\section*{Superelastic steps of the electron distribution: solution key}

\subsection*{Problem}

Electrons move in a uniform vapour of two-level atoms. The ground level has density $n_0$ and statistical weight $g_0$. The excited level lies an energy $U$ higher and has density $n_1$ and weight $g_1$. Both densities are held fixed, and the sublevels of each level are equally populated. An electron loses the energy $U$ when it excites an atom, with cross section $\sigma_{01}$, and gains $U$ when it de-excites one in a superelastic collision, with cross section $\sigma_{10}$. The model contains these two processes and no others: it has no field, no elastic or electron--electron collisions, and no creation or loss of electrons. The atoms are at rest and do not recoil. The electrons are nonrelativistic, and their distribution $f_0(u)$, a function of the kinetic energy $u$, is isotropic.

\begin{enumerate}
\item[(a)] Find the ratio $f_0(u+U)/f_0(u)$ in the stationary state.
\item[(b)] Assume that the stationary $f_0$ is constant for $0<u<U$. Find the fraction $P$ of electrons with $u>U$.
\item[(c)] For the same distribution and a constant $\sigma_{10}$, find the excitation frequency per electron, $\nu_{01}$.
\end{enumerate}

\subsection*{Conventions and data}

An electron of mass $m$ has the speed $v=\gamma u^{1/2}$, with $\gamma=(2/m)^{1/2}$. The function $f_0$ is proportional to the number of electrons per unit volume of velocity space. A shell of that space has the volume $4\pi v^2\,dv\propto u^{1/2}\,du$, so the fraction of electrons in $du$ is $F(u)\,du$, where
\begin{equation}
F(u)=u^{1/2}f_0(u),\qquad \int_0^\infty F(u)\,du=1 .
\label{eq:F}
\end{equation}
The cross sections are averaged over initial and summed over final sublevels. Invariance under time reversal then gives the Klein--Rosseland relation,
\begin{equation}
g_0\,(u+U)\,\sigma_{01}(u+U)=g_1\,u\,\sigma_{10}(u),\qquad u>0 .
\label{eq:KR}
\end{equation}
We take $\sigma_{10}>0$ at all $u>0$, while $\sigma_{01}=0$ below the threshold $U$. The excitation Boltzmann factor $b$ and the excitation temperature $T_{\rm ex}$ are defined by
\begin{equation}
b=\frac{n_1g_0}{n_0g_1}=\exp\left(-\frac{U}{k_BT_{\rm ex}}\right),
\label{eq:b}
\end{equation}
and we require $0<b<1$. The collision frequencies per electron are the averages of density times cross section times speed over $F$:
\begin{equation}
\nu_{10}=n_1\gamma\int_0^\infty u\,\sigma_{10}(u)\,f_0(u)\,du ,
\label{eq:nu10}
\end{equation}
\begin{equation}
\nu_{01}=n_0\gamma\int_U^\infty u\,\sigma_{01}(u)\,f_0(u)\,du
=\frac{n_1\gamma}{b}\int_0^\infty u\,\sigma_{10}(u)\,f_0(u+U)\,du .
\label{eq:nu01}
\end{equation}
The last form follows from shifting $u$ by $U$ and using \eqref{eq:KR} and \eqref{eq:b}; it does not presuppose a stationary state. Energies between the multiples of $U$ are written $u=w+jU$, with $0<w<U$ and $j=0,1,2,\dots$, and we put $x=w/U$. The range with $j=0$ is called the first interval.

The model stands for mercury vapour whose metastable atoms are lumped into one $6\,{}^3P$ level. Its parameters are all assumed: $U=5$ eV, $g_0=1$, $g_1=5$, $n_1/n_0=0.01$, $n_0=10^{20}\,\mathrm{m^{-3}}$, and a constant $\sigma_{10}=\sigma_s=1$ \AA$^2$. The numerical results are therefore those of the model. By \eqref{eq:KR}, $\sigma_{01}(u)=(g_1/g_0)\,\sigma_s\,(1-U/u)$ above threshold. The parameters give $b=0.00200$, $k_BT_{\rm ex}=0.805$ eV and the reference frequency
\begin{equation}
\nu_s=n_1\sigma_s\gamma U^{1/2}=13.3\ \mathrm{ms^{-1}} .
\label{eq:nus}
\end{equation}

\subsection*{1. A wrong attempt}

\textbf{This attempt is wrong, and so are its three answers.} A tilde marks the quantities that come from it.

The attempt starts from the atoms. By \eqref{eq:b}, their populations per sublevel differ by the Boltzmann factor:
\begin{equation}
\frac{n_1/g_1}{n_0/g_0}=b .
\tag{W1}\label{eq:W1}
\end{equation}
The collisions exchange electrons between a cell of width $du$ at $u$ and a cell of equal width at $u+U$. The numbers $dN$ of electrons in the two cells are in the ratio
\begin{equation}
\frac{dN(u+U)}{dN(u)}=\frac{\tilde F(u+U)}{\tilde F(u)} .
\tag{W2}\label{eq:W2}
\end{equation}
The attempt now argues that detailed balance imposes the ratio of the atoms on these two groups of electrons:
\begin{equation}
\frac{\tilde F(u+U)}{\tilde F(u)}=b .
\tag{W3}\label{eq:W3}
\end{equation}
Dividing out the square roots in \eqref{eq:F} gives its answer to (a):
\begin{equation}
\frac{\tilde f_0(u+U)}{\tilde f_0(u)}=b\,\sqrt{\frac{u}{u+U}}\qquad\text{(wrong)} .
\tag{W4}\label{eq:W4}
\end{equation}
Integrating \eqref{eq:W3} gives its answer to (b), without any use of the shape in the first interval:
\begin{equation}
\tilde P=\int_0^\infty\tilde F(u+U)\,du=b=0.200\,\%\qquad\text{(wrong)} .
\tag{W5}\label{eq:W5}
\end{equation}
For (c), let $\tilde f_0=\tilde C$ in the first interval. That interval holds the fraction $\tfrac23\tilde CU^{3/2}=1-b$ of the electrons, and repeated use of \eqref{eq:W4} gives
\begin{equation}
\tilde f_0(w+jU)=\tilde C\,b^j\sqrt{\frac{w}{w+jU}},\qquad
\tilde C=\frac{3(1-b)}{2U^{3/2}} .
\tag{W6}\label{eq:W6}
\end{equation}
Inserting this in the last form of \eqref{eq:nu01} and integrating interval by interval yields
\begin{equation}
\tilde\nu_{01}=\tfrac32(1-b)\,\nu_s\sum_{j=0}^\infty b^jB_j,\qquad
B_j=\int_0^1(x+j)\sqrt{\frac{x}{x+j+1}}\,dx .
\tag{W7}\label{eq:W7}
\end{equation}
The wrong answer to (c) is $\tilde\nu_{01}=6.13\ \mathrm{ms^{-1}}$.

\subsection*{2. The symptom}

\paragraph{The supposed stationary state heats up.}
Each superelastic collision gives an electron the energy $U$, and each excitation takes $U$ away. The mean energy therefore obeys
\begin{equation}
\frac{d\langle u\rangle}{dt}=U\,(\nu_{10}-\nu_{01}),
\label{eq:energy}
\end{equation}
and a stationary state requires $\nu_{01}=\nu_{10}$. Inserting \eqref{eq:W6} in \eqref{eq:nu10} gives
\begin{equation}
\tilde\nu_{10}=\tfrac32(1-b)\,\nu_s\sum_{j=0}^\infty b^jA_j,\qquad
A_j=\int_0^1(x+j)\sqrt{\frac{x}{x+j}}\,dx .
\label{eq:A}
\end{equation}
The integrand of $A_j$ exceeds that of $B_j$ throughout $0<x<1$, so the two frequencies differ. In the model, $\tilde\nu_{10}=9.96\ \mathrm{ms^{-1}}$ stands against $\tilde\nu_{01}=6.13\ \mathrm{ms^{-1}}$. By \eqref{eq:energy}, the mean energy of this distribution rises at the rate $19.1$ eV per ms, which contradicts the premise of stationarity.

The imbalance persists for other shapes and cross sections. Inserting \eqref{eq:W4} in \eqref{eq:nu01} and subtracting the result from \eqref{eq:nu10} gives
\begin{equation}
\tilde\nu_{10}-\tilde\nu_{01}=n_1\gamma\int_0^\infty u\,\sigma_{10}(u)\,\tilde f_0(u)
\left[1-\sqrt{\frac{u}{u+U}}\,\right]du>0 .
\label{eq:gap}
\end{equation}
The bracket is positive at every energy. Hence no normalised distribution with finite collision frequencies can both obey \eqref{eq:W3} and be stationary.

\paragraph{Thermal equilibrium is rejected.}
Electrons and atoms at one common temperature $T_{\rm ex}$ are in equilibrium, so the Maxwellian $f_M\propto\exp(-u/k_BT_{\rm ex})$ must satisfy any condition that is necessary for stationarity. Its energy distribution $F_M=u^{1/2}f_M$ has the ratio
\begin{equation}
\frac{F_M(u+U)}{F_M(u)}=b\,\sqrt{1+\frac Uu},
\label{eq:maxratio}
\end{equation}
which violates \eqref{eq:W3} at every finite energy. If the Maxwellian is prescribed in the first interval and continued by \eqref{eq:W4}, it becomes $f_M(U+w)\sqrt{w/(w+U)}$ in the next interval. This function falls to zero as the threshold is approached from above, where the Maxwellian is smooth and positive.

The fraction above threshold fails the same test. With $z=U/k_BT_{\rm ex}=\ln(1/b)$, one integration by parts gives
\begin{equation}
P_M=\frac{2}{\sqrt\pi}\int_z^\infty y^{1/2}e^{-y}\,dy
=2b\sqrt{\frac z\pi}+\operatorname{erfc}\sqrt z .
\label{eq:PM}
\end{equation}
In the model $P_M=0.605\,\%$, which is $3.02$ times the value that \eqref{eq:W5} claims for every stationary distribution.

\subsection*{3. The faulty line}

Line \eqref{eq:W1} is a definition, and \eqref{eq:W2} follows from \eqref{eq:F}. Lines \eqref{eq:W4} to \eqref{eq:W7} are valid consequences of \eqref{eq:W3}. \textbf{The faulty line is \eqref{eq:W3}: it applies the ratio $b$ to $u^{1/2}f_0$ instead of $f_0$.}

To isolate the missing factor, write $R_{01}=v\sigma_{01}$ and $R_{10}=v\sigma_{10}$. Equal traffic in both directions between the two cells means
\begin{equation}
n_0\,R_{01}(u+U)\,F(u+U)=n_1\,R_{10}(u)\,F(u) .
\label{eq:cells}
\end{equation}
Line \eqref{eq:W3} would follow if $R_{01}(u+U)/R_{10}(u)$ were equal to $g_1/g_0$. The speeds and relation \eqref{eq:KR} give instead
\begin{equation}
\frac{R_{01}(u+U)}{R_{10}(u)}
=\sqrt{\frac{u+U}{u}}\;\frac{g_1}{g_0}\,\frac{u}{u+U}
=\frac{g_1}{g_0}\sqrt{\frac{u}{u+U}} .
\label{eq:R}
\end{equation}
The extra square root is the ratio of the volumes of the two shells in velocity space, and hence of the numbers of electron states in the two cells. Line \eqref{eq:W1} compares populations per state, since the atomic densities are divided by their weights. Line \eqref{eq:W3} compares electron numbers without dividing by the corresponding weights $u^{1/2}$ and $(u+U)^{1/2}$.

The lost factor is dimensionless and tends to one for $u/U\to\infty$, and \eqref{eq:W6} is normalised by construction. Checks of dimensions, of the high-energy limit of the ratio and of normalisation therefore leave the slip undetected.

\subsection*{4. The mended derivation}

\paragraph{Part (a).}
Let $\Phi(u)\,du$ be the net rate, per electron, of transfers from the cell at $u+U$ down to the cell at $u$. It is the rate of excitations from the upper cell minus the rate of superelastic collisions from the lower one:
\begin{equation}
\Phi(u)=\gamma\left[n_0(u+U)\,\sigma_{01}(u+U)\,f_0(u+U)-n_1u\,\sigma_{10}(u)\,f_0(u)\right].
\label{eq:flux}
\end{equation}
In each term, one factor of the square root of the energy comes from the speed and one from \eqref{eq:F}. Relation \eqref{eq:KR} and the identity $n_0g_1/g_0=n_1/b$ turn this into
\begin{equation}
\Phi(u)=n_1\gamma\,u\,\sigma_{10}(u)\left[\frac{f_0(u+U)}{b}-f_0(u)\right].
\label{eq:flux2}
\end{equation}
The cell at $u$ gains $\Phi(u)$ from above and loses $\Phi(u-U)$ to the cell below. With the convention $\Phi=0$ for negative arguments, the kinetic equation is
\begin{equation}
\frac{\partial F(u)}{\partial t}=\Phi(u)-\Phi(u-U) .
\label{eq:kinetic}
\end{equation}
It couples the energies $w$, $w+U$, $w+2U,\dots$ into a ladder, and ladders with different $w$ are independent.

An electron on the lowest rung cannot excite an atom, so stationarity there requires $\Phi(w)=0$. On each higher rung it requires $\Phi(w+jU)=\Phi(w+(j-1)U)$. By induction, $\Phi$ vanishes on the whole ladder: stationarity forces detailed balance between each pair of neighbouring rungs. The factor in front of the bracket in \eqref{eq:flux2} is positive, so the bracket is zero:
\begin{equation}
\boxed{\;\frac{f_0(u+U)}{f_0(u)}=\frac{n_1g_0}{n_0g_1}=b\;}
\label{eq:result}
\end{equation}
This holds wherever $f_0(u)>0$, under the premises of the problem, and the size and shape of the cross section have dropped out. The mended form of \eqref{eq:W3} is
\begin{equation}
F(u+U)=b\,\sqrt{1+\frac Uu}\;F(u) .
\label{eq:mended}
\end{equation}

Both symptoms disappear. Inserting \eqref{eq:result} in \eqref{eq:nu01} reproduces \eqref{eq:nu10}, so $\nu_{01}=\nu_{10}$ and the mean energy is constant. The Maxwellian ratio \eqref{eq:maxratio} agrees with \eqref{eq:mended}.

The stationary solutions have the form
\begin{equation}
f_0(w+jU)=C\,b^j\,h(w),
\label{eq:general}
\end{equation}
where $C$ is fixed by normalisation. Any bounded, non-negative function $h$ with a positive integral over the first interval makes $\Phi$ vanish and, since $b<1$, gives a normalisable distribution. The two collision processes thus fix the step from one interval to the next and leave the shape within an interval free. The choice $h=\exp(-w/k_BT_{\rm ex})$ gives the Maxwellian. The choice $h=1$ gives a staircase of flat plateaus, each lower than the preceding one by the factor $b$.

The kinetic energy $u$ runs over the first three intervals in the figure, which shows three normalised distributions as $U^{3/2}f_0$ for $U=5$ eV and $b=0.00200$. The staircase and the Maxwellian differ in shape, but both fall by the factor $b$ whenever $u$ increases by $U$, so both are stationary. The wrong distribution \eqref{eq:W6} nearly coincides with the staircase in the first interval, but lies below it in the higher ones and dips towards zero just above $u=U$ and $u=2U$.

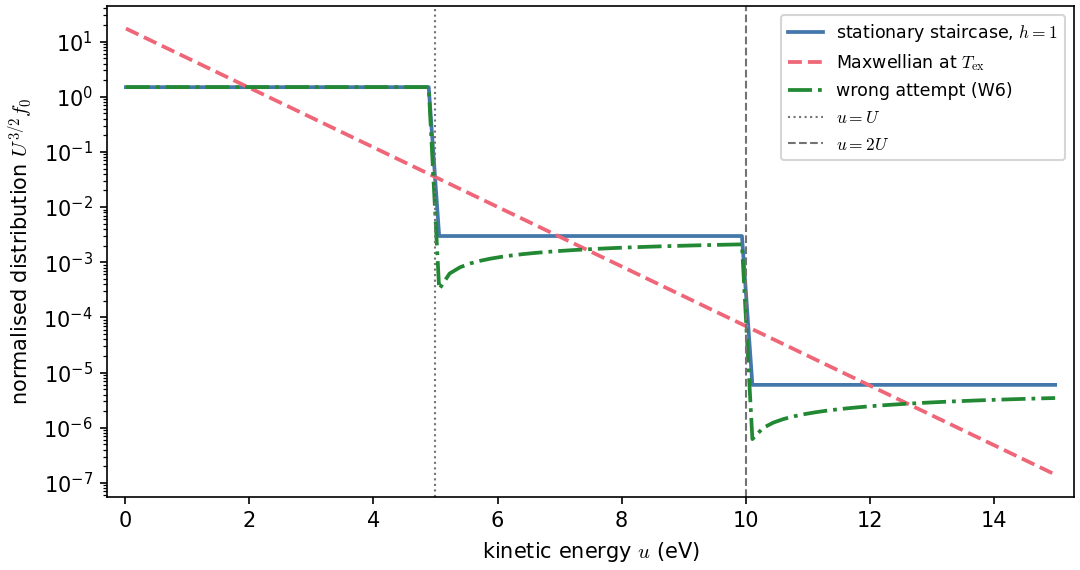

\paragraph{Part (b).}
Integrating \eqref{eq:mended} over all $u>0$ gives, for any shape $h$,
\begin{equation}
P=b\left\langle\sqrt{1+\frac Uu}\,\right\rangle>b ,
\label{eq:Pgeneral}
\end{equation}
where the average is taken over $F$. The wrong answer \eqref{eq:W5} is therefore too small for every shape. For the staircase, define
\begin{equation}
S_p=\sum_{j=0}^\infty b^j\left[(j+1)^p-j^p\right],
\qquad\text{so that}\qquad
\int_0^\infty u^{p-1}f_0\,du=\frac{C\,U^pS_p}{p}
\label{eq:S}
\end{equation}
for $p>0$. Normalisation is the case $p=3/2$ and gives $C=3/(2U^{3/2}S_{3/2})$, with $S_{3/2}=1.00367$ in the model. The first interval holds the fraction $\tfrac23CU^{3/2}=1/S_{3/2}$, and the answer to (b) is
\begin{equation}
P=1-\frac{1}{S_{3/2}}=0.365\,\% .
\label{eq:P}
\end{equation}

\paragraph{Part (c).}
For constant $\sigma_{10}$, the integral in \eqref{eq:nu10} is the case $p=2$ of \eqref{eq:S}. The geometric series and its derivative give $S_2=\sum_j(2j+1)b^j=(1+b)/(1-b)^2$. With $\nu_{01}=\nu_{10}$, the answer to (c) is
\begin{equation}
\nu_{01}=\tfrac12\,n_1\gamma\,\sigma_s\,C\,U^2S_2
=\frac34\,\nu_s\,\frac{S_2}{S_{3/2}}=9.97\ \mathrm{ms^{-1}} .
\label{eq:nu}
\end{equation}

\subsection*{5. Size of the error in the mercury model}

\paragraph{The step ratio.}
Comparison of \eqref{eq:W4} with \eqref{eq:result} shows that the attempt makes the ratio too small by the factor $\sqrt{1+U/u}$, whatever the metastable density. This factor exceeds $\sqrt2$ throughout the first interval and diverges as $u\to0$. The error is thus largest for the electrons just above the excitation threshold.

\begin{center}
\begin{tabular}{cccc}
\hline
$u$ (eV) & correct ratio (\%) & wrong ratio (\%) & correct/wrong \\
\hline
0.1 & 0.200 & 0.0280 & 7.14 \\
1 & 0.200 & 0.0816 & 2.45 \\
4 & 0.200 & 0.133 & 1.50 \\
\hline
\end{tabular}
\end{center}

If \eqref{eq:W3} is used in reverse, to infer the metastable density from a correct $F$, then by \eqref{eq:mended} it overestimates $n_1/n_0$ by the same factor. At $u=1$ eV it returns $n_1/n_0=0.0245$ instead of $0.01$. Through \eqref{eq:b} it then gives an excitation temperature of $0.940$ eV instead of $0.805$ eV, in energy units.

\paragraph{The answers for the flat plateau.}
The attempt gives $\tilde P/P=0.548$, so the fraction above threshold is too low by $45\,\%$. It gives $\tilde\nu_{01}/\nu_{01}=0.615$, so the excitation frequency is too low by $39\,\%$.

\paragraph{Dependence on the shape.}
Let both distributions have the assumed shape $h=\exp(-w/\theta)$ in the first interval, and put $\tau=\theta/U$. In the limit $b\to0$, both normalisation constants tend to $1/\int_0^U w^{1/2}h\,dw$, and the interval $j=1$ supplies the leading term of $P$ and of $\nu_{01}$. For constant $\sigma_{10}$, the ratios of wrong to correct values tend to
\begin{equation}
Q_P=\lim_{b\to0}\frac{\tilde P}{P}
=\frac{\int_0^1\sqrt x\;e^{-x/\tau}\,dx}{\int_0^1\sqrt{x+1}\;e^{-x/\tau}\,dx},
\label{eq:QP}
\end{equation}
\begin{equation}
Q_\nu=\lim_{b\to0}\frac{\tilde\nu_{01}}{\nu_{01}}
=\frac{\int_0^1x\sqrt{x/(x+1)}\;e^{-x/\tau}\,dx}{\int_0^1x\,e^{-x/\tau}\,dx} .
\label{eq:Qnu}
\end{equation}
Each is a weighted mean of $\sqrt{x/(x+1)}$ over $0<x<1$, so each lies below $1/\sqrt2$.

The flat plateau is the limit $\tau\to\infty$. There $Q_P=1/(2^{3/2}-1)$ and $Q_\nu=2B_0$. The substitution $x=\sinh^2t$ gives
\begin{equation}
2B_0=4\int_0^{\ln(1+\sqrt2)}\sinh^4t\,dt=\frac{3\ln(1+\sqrt2)-\sqrt2}{2} .
\label{eq:B0}
\end{equation}
These two limits agree to within one per cent with the ratios found above at the model's finite $b$. The table adds three assumed values of $\theta$.

\begin{center}
\begin{tabular}{ccc}
\hline
$\theta$ (eV) & $Q_P$ & $Q_\nu$ \\
\hline
$\infty$ (flat) & 0.547 & 0.615 \\
1 & 0.359 & 0.482 \\
0.5 & 0.267 & 0.378 \\
0.2 & 0.174 & 0.254 \\
\hline
\end{tabular}
\end{center}

For $\tau\to0$, substitute $x=\tau y$ in \eqref{eq:QP} and \eqref{eq:Qnu}. The upper limits go to infinity, $\sqrt{1+\tau y}$ tends to one, and the remaining integrals are gamma functions:
\begin{equation}
Q_P\simeq\frac{\sqrt\pi}{2}\sqrt{\frac\theta U},\qquad
Q_\nu\simeq\frac{3\sqrt\pi}{4}\sqrt{\frac\theta U} .
\label{eq:cold}
\end{equation}
Both $Q_P$ and $Q_\nu$, in which the limit $b\to0$ is taken first, thus tend to zero as $\theta\to0$. At $\theta=0.2$ eV, the tabulated limits correspond to a fraction above threshold that is too small by a factor of $5.75$ and an excitation frequency that is too small by a factor of $3.94$.